\section{Maximum temperature depression of a single-stage Peltier cooler}

A Peltier cooler carries heat away from its cold face in proportion to the current. Joule heating returns heat in proportion to the square of the current, and conduction returns heat in proportion to the temperature difference. With constant properties and no heat load, the balance of these three flows gives the largest temperature difference
\begin{equation}
T_h-T_c=\tfrac12 Z T_c^2,\qquad I=\frac{S T_c}{R},\qquad Z=\frac{S^2}{RK}.
\label{eq:claim}
\end{equation}
Here $T_h$ and $T_c$ are the absolute temperatures of the hot and cold faces, $I$ is the current, $S$ the Seebeck coefficient, $R$ the electrical resistance and $K$ the thermal conductance of the element. The temperature $T_c$ in both formulas is the cold-face temperature that is reached at the optimum.

\subsection{Premises and sign conventions}

The element is a film of thickness $L$ and uniform cross-section $A$. The coordinate $x$ runs from the cold face at $x=0$ to the hot face at $x=L$. The following premises hold.

\begin{enumerate}
\item The state is steady, and temperature, current and heat flow depend on $x$ alone. No heat crosses the side walls.
\item The Seebeck coefficient $S$, the electrical resistivity $\rho$ and the thermal conductivity $\kappa$ at zero current are constants. There is no magnetic field, and linear transport laws apply.
\item The contacts have no electrical or thermal resistance. The leads have zero Seebeck coefficient, produce no Joule heat and conduct no heat.
\item The hot face is held at $T_h$. The cold face receives an external heat load $Q_c$, which is set to zero for the main result.
\end{enumerate}

The current density $J=I/A$ counts as positive from the cold face to the hot face, and $S$ is taken as positive, as for a p-type film. For an n-type film both $S$ and $J$ change sign. The product $SJ$ and the square $J^2$ are then unchanged, so the heat balances below hold with $|S|$ and $|I|$.

\subsection{The heat equation inside the film}

Let $\Phi$ be the electrochemical potential of the carriers divided by their charge. The linear transport laws are
\begin{align}
-\frac{d\Phi}{dx}&=\rho J+S\frac{dT}{dx},\label{eq:ohm}\\
q&=STJ-\kappa\frac{dT}{dx},\label{eq:flux}
\end{align}
where $q$ is the heat flux in the direction of $+x$. The first term of \eqref{eq:flux} is the Peltier flux $\Pi J$, with the Peltier coefficient given by the Kelvin relation $\Pi=ST$.

Charge conservation makes $J$ independent of $x$ in the steady state. The total energy flux is $q+\Phi J$, and energy conservation makes it independent of $x$ as well. Its derivative therefore vanishes:
\begin{equation}
\frac{dq}{dx}=-J\frac{d\Phi}{dx}=\rho J^2+SJ\frac{dT}{dx}.
\label{eq:energy}
\end{equation}
On the other side, differentiation of \eqref{eq:flux} with constant $S$ and $\kappa$ gives
\begin{equation}
\frac{dq}{dx}=SJ\frac{dT}{dx}-\kappa\frac{d^2T}{dx^2}.
\label{eq:dflux}
\end{equation}
The terms with $SJ\,dT/dx$ cancel when \eqref{eq:energy} and \eqref{eq:dflux} are equated. What remains is
\begin{equation}
\kappa\frac{d^2T}{dx^2}=-\rho J^2 .
\label{eq:heat}
\end{equation}
The cancellation rests on the constancy of $S$: a temperature-dependent $S$ would add the Thomson term $TJ\,(dS/dT)(dT/dx)$ to \eqref{eq:dflux}.

Two integrations of \eqref{eq:heat} give a parabola. The boundary values $T(0)=T_c$ and $T(L)=T_h$ fix its two constants:
\begin{equation}
T(x)=T_c+(T_h-T_c)\frac{x}{L}+\frac{\rho J^2}{2\kappa}\,x(L-x).
\label{eq:profile}
\end{equation}
The last term vanishes at both faces, and its second derivative is $-\rho J^2/\kappa$, as \eqref{eq:heat} requires.

\subsection{Heat flows at the two faces}

The slopes of \eqref{eq:profile} at the faces are
\begin{equation}
T'(0)=\frac{T_h-T_c}{L}+\frac{\rho J^2L}{2\kappa},\qquad
T'(L)=\frac{T_h-T_c}{L}-\frac{\rho J^2L}{2\kappa}.
\label{eq:slopes}
\end{equation}
At the cold contact $\Phi$ is continuous, because the contact has no electrical resistance. The electrical energy flow $\Phi I$ is therefore the same on both sides of the contact. The lead brings no heat, so the heat that enters the film, $Aq(0)$, equals the load $Q_c$. By the same argument the heat rejected at the hot face is $Q_h=Aq(L)$.

With the resistance and conductance
\begin{equation}
R=\frac{\rho L}{A},\qquad K=\frac{\kappa A}{L},
\label{eq:RK}
\end{equation}
insertion of \eqref{eq:slopes} into \eqref{eq:flux} gives
\begin{align}
Q_c&=ST_cI-\tfrac12I^2R-K(T_h-T_c),\label{eq:Qc}\\
Q_h&=ST_hI+\tfrac12I^2R-K(T_h-T_c).\label{eq:Qh}
\end{align}
Half of the Joule heat appears at each face. This equal division follows from the symmetry of the term $x(L-x)$ in \eqref{eq:profile} about the middle of the film.

The voltage across the element is the integral of \eqref{eq:ohm} over the film,
\begin{equation}
V=IR+S(T_h-T_c).
\label{eq:V}
\end{equation}
The difference of \eqref{eq:Qh} and \eqref{eq:Qc} is $Q_h-Q_c=I^2R+SI(T_h-T_c)=IV$. The rejected heat is thus the load plus the electrical power, as the first law demands.

\subsection{The bound at a given cold-face temperature}

Completing the square in the current turns \eqref{eq:Qc} into
\begin{equation}
K(T_h-T_c)=\frac{S^2T_c^2}{2R}-\frac R2\left(I-\frac{ST_c}{R}\right)^2-Q_c .
\label{eq:square}
\end{equation}
The squared term cannot be negative. With $Q_c=0$ and division by $K$ it follows that
\begin{equation}
T_h-T_c\le\frac{S^2}{2RK}T_c^2=\tfrac12ZT_c^2 .
\label{eq:bound}
\end{equation}
Equality holds exactly when the square vanishes, that is, when $I=ST_c/R$. This proves \eqref{eq:claim} for a prescribed cold-face temperature: among all currents, this one supports the highest hot-face temperature.

Equation \eqref{eq:square} also shows what a load does. At given $T_c$ and at the same optimal current, a load $Q_c>0$ lowers the temperature difference by $Q_c/K$. Read the other way, the largest load that can be pumped between given face temperatures is
\begin{equation}
Q_{c,\max}=K\left[\tfrac12ZT_c^2-(T_h-T_c)\right],
\label{eq:load}
\end{equation}
which falls to zero when the difference reaches the bound \eqref{eq:bound}.

\subsection{The minimum at a given hot-face temperature}

When $T_h$ is prescribed, as in premise 4, $T_c$ responds to the current. The maximisation then has to allow for the change of $T_c$ with $I$. With $Q_c=0$, equation \eqref{eq:Qc} is linear in $T_c$ and has the solution
\begin{equation}
T_c(I)=\frac{KT_h+\tfrac12RI^2}{K+SI}.
\label{eq:TcI}
\end{equation}
The numerator is positive, so a positive absolute temperature requires $K+SI>0$. All currents $I\ge0$ satisfy this condition.

Let $T_*$ be the positive temperature at which the bound is attained for the prescribed $T_h$:
\begin{equation}
T_h-T_*=\tfrac12ZT_*^2,\qquad I_*=\frac{ST_*}{R}.
\label{eq:star}
\end{equation}
The first relation is a quadratic equation for $T_*$. The product of its roots is $-2T_h/Z$, which is negative, so one root is positive:
\begin{equation}
T_*=\frac{\sqrt{1+2ZT_h}-1}{Z}.
\label{eq:Tstar}
\end{equation}

To compare an arbitrary current with $I_*$, subtract $T_*$ from \eqref{eq:TcI}:
\begin{equation}
T_c(I)-T_*=\frac{K(T_h-T_*)+\tfrac12RI^2-ST_*I}{K+SI}.
\end{equation}
The definitions \eqref{eq:star} give $K(T_h-T_*)=S^2T_*^2/(2R)=\tfrac12RI_*^2$ and $ST_*=RI_*$. The numerator becomes $\tfrac12RI_*^2+\tfrac12RI^2-RI_*I$, which is a perfect square:
\begin{equation}
T_c(I)-T_*=\frac{R\,(I-I_*)^2}{2(K+SI)}\ge0 .
\label{eq:global}
\end{equation}
Hence $T_*$ is the lowest cold-face temperature over all admissible currents, and it is reached at $I_*$ and at no other current. The prescriptions of $T_c$ and of $T_h$ lead to the same pair of relations \eqref{eq:claim}.

Since $T_h$ is the known quantity here, the depression and the current are conveniently written as
\begin{equation}
\Delta T_{\max}=T_h-\frac{\sqrt{1+2ZT_h}-1}{Z},\qquad
I_*=\frac KS\left(\sqrt{1+2ZT_h}-1\right).
\label{eq:explicit}
\end{equation}
The second formula follows from $S/(RZ)=K/S$. For small $ZT_h$, expansion of the square root gives
\begin{equation}
\Delta T_{\max}=\tfrac12ZT_h^2\left[1-ZT_h+O\!\left((ZT_h)^2\right)\right].
\label{eq:small}
\end{equation}
Replacing $T_c$ by $T_h$ in \eqref{eq:claim} therefore keeps the leading term and overestimates the depression, because $T_h>T_c$.

\subsection{The state of the film at the optimum}

At $I=I_*$ the coefficient of the parabolic term in \eqref{eq:profile} obeys
\begin{equation}
\frac{\rho J^2L^2}{2\kappa}=\tfrac12\,\frac{RI_*^2}{K}=\tfrac12ZT_*^2=\Delta T_{\max}.
\end{equation}
The profile then takes the form
\begin{equation}
T(x)=T_h-\Delta T_{\max}\left(1-\frac xL\right)^2 .
\label{eq:optprofile}
\end{equation}
Its slope is $2\Delta T_{\max}/L$ at the cold face and zero at the hot face. No heat is conducted through the plane $x=L$, and the whole heat flow there is the Peltier flow $ST_hI_*$.

The same conclusion follows from \eqref{eq:Qh}, where the terms $\tfrac12I_*^2R$ and $K\Delta T_{\max}$ cancel. Equation \eqref{eq:V} gives $V=ST_*+S(T_h-T_*)$. Together,
\begin{equation}
V_*=ST_h,\qquad Q_h=ST_hI_*=ZK\,T_*T_h .
\label{eq:reject}
\end{equation}
At zero load the rejected heat is the electrical power $I_*V_*$. At the cold face, the Peltier flow $ST_*I_*=I_*^2R$ is consumed in equal parts by the returning Joule heat $\tfrac12I_*^2R$ and by the conducted heat $K\Delta T_{\max}$.

\subsection{Dependence on geometry, and the two-leg couple}

For a single film, \eqref{eq:RK} gives $RK=\rho\kappa$. Thickness and area cancel, so that
\begin{equation}
Z=\frac{S^2}{\rho\kappa},\qquad J_*=\frac{ST_*}{\rho L}.
\label{eq:film}
\end{equation}
At fixed $T_h$ the depression is thus independent of $L$ and $A$, while the required current density varies as $1/L$. The rejected heat flux $Q_h/A=ST_hJ_*$ varies as $1/L$ too. A thinner film reaches the same depression at the price of a larger flux into the heat sink.

A couple of a p-type and an n-type leg obeys the same optimum. The legs share the face temperatures and carry the same current in series, upward in one leg and downward in the other. Adding the cold-face balances of the two legs reproduces \eqref{eq:Qc} with
\begin{equation}
S=S_p-S_n,\qquad R=R_p+R_n,\qquad K=K_p+K_n,
\end{equation}
where $S_n<0$. The steps from \eqref{eq:square} to \eqref{eq:explicit} use the balance \eqref{eq:Qc} alone and carry over unchanged. The product $RK$ of a couple contains the ratio of the leg dimensions, so the cancellation in \eqref{eq:film} applies to the single film.

\subsection{Heat rejection through a silicon pedestal}

Let the hot face rest on a silicon pedestal of the same cross-section $A$, height $H$ and constant thermal conductivity $\kappa_{\mathrm{Si}}$. The hot contact layer leads the current away, so no current enters the pedestal and no Joule heat is generated in it. Its side walls are insulated and its base is isothermal at $T_b$. One-dimensional conduction then gives
\begin{equation}
T_h-T_b=\Theta Q_h,\qquad \Theta=\frac{H}{\kappa_{\mathrm{Si}}A}.
\label{eq:pedestal}
\end{equation}
The base temperature is set to the value $T_b$ that keeps the hot face at the prescribed $T_h$. With \eqref{eq:reject} and $\Delta T_{\max}=\tfrac12ZT_*^2$, the temperature drop in the pedestal relative to the depression is
\begin{equation}
\frac{T_h-T_b}{\Delta T_{\max}}=2\Theta K\,\frac{T_h}{T_*}.
\label{eq:ratio}
\end{equation}
The cold face lies below the base by $T_b-T_*=\Delta T_{\max}(1-2\Theta KT_h/T_*)$. At the current $I_*$ it is colder than the base if $2\Theta KT_h<T_*$.

\subsection{Numerical illustration: a SiGe micro-cooler on silicon}

Consider a model SiGe alloy film of thickness 5 $\mu$m on a square of side 40 $\mu$m, with its hot face held at 300 K. The film has the assumed properties $S=$ 0.2 mV/K, $\rho=$ 1 m$\Omega\,$cm and $\kappa=$ 8 W/(m K). The results below belong to this model film. The pedestal has the height $H=$ 10 $\mu$m. Its conductivity is the compiled value for silicon, 130 W/(m K) (Ioffe Institute, temperature not stated), used here as a constant.

Equation \eqref{eq:RK} gives $R=$ 0.0312 $\Omega$ and $K=$ 0.00256 W/K. The figure of merit is $Z=$ 5.00 × 10⁻⁴ K$^{-1}$, so that $ZT_h=$ 0.150. From \eqref{eq:Tstar} the lowest cold-face temperature is
\begin{center}
$T_*=$ 280.4 K, \quad hence \quad $\Delta T_{\max}=$ 19.6 K.
\end{center}
The estimate $\tfrac12ZT_h^2$, with the hot-face temperature in place of $T_*$, would give 22.5 K.

The optimal current is $I_*=ST_*/R=$ 1.79 A, which corresponds to a current density of 1.12 × 10⁵ A/cm$^2$. The voltage is $ST_h=$ 60 mV. The heat flows at this operating point are as follows.

\begin{center}
\begin{tabular}{lc}
\hline
Heat flow & Value (W)\\
\hline
Peltier flow at the cold face, $ST_*I_*$ & 0.101\\
Joule heat returned to the cold face, $\tfrac12I_*^2R$ & 0.0503\\
Conducted heat, $K\Delta T_{\max}$ & 0.0503\\
Heat rejected at the hot face, $Q_h$ & 0.108\\
\hline
\end{tabular}
\end{center}

Other currents give a smaller depression, as \eqref{eq:global} requires. At $I_*/2$, equation \eqref{eq:TcI} yields 15.1 K, and at $2I_*$ it yields 4.3 K.

The model film with $\kappa=$ 8 W/(m K) is compared with films of half and twice this thermal conductivity in the plot of the depression $T_h-T_c(I)$ against current. The load is zero, and $T_h=$ 300 K, $S=$ 0.2 mV/K, $\rho=$ 1 m$\Omega\,$cm and the film dimensions are held fixed. A lower conductivity raises the maximum depression markedly but shifts the optimal current only slightly, to a smaller value.

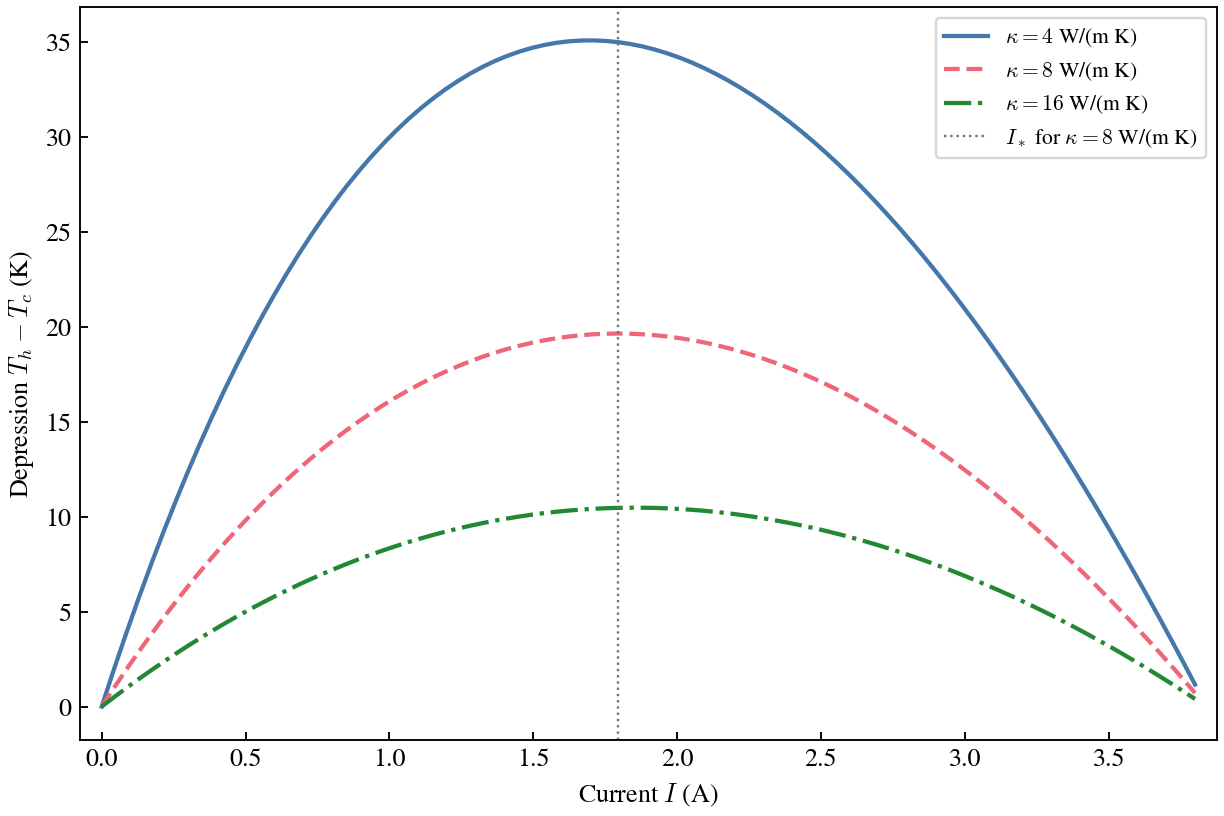

The pedestal has the thermal resistance $\Theta=$ 48.1 K/W. The rejected heat produces a drop of 5.18 K in it, so its base must be kept at $T_b=$ 294.8 K. The cold face of the model cooler is then 19.6 K below its hot face and 14.5 K below the base of the silicon pedestal.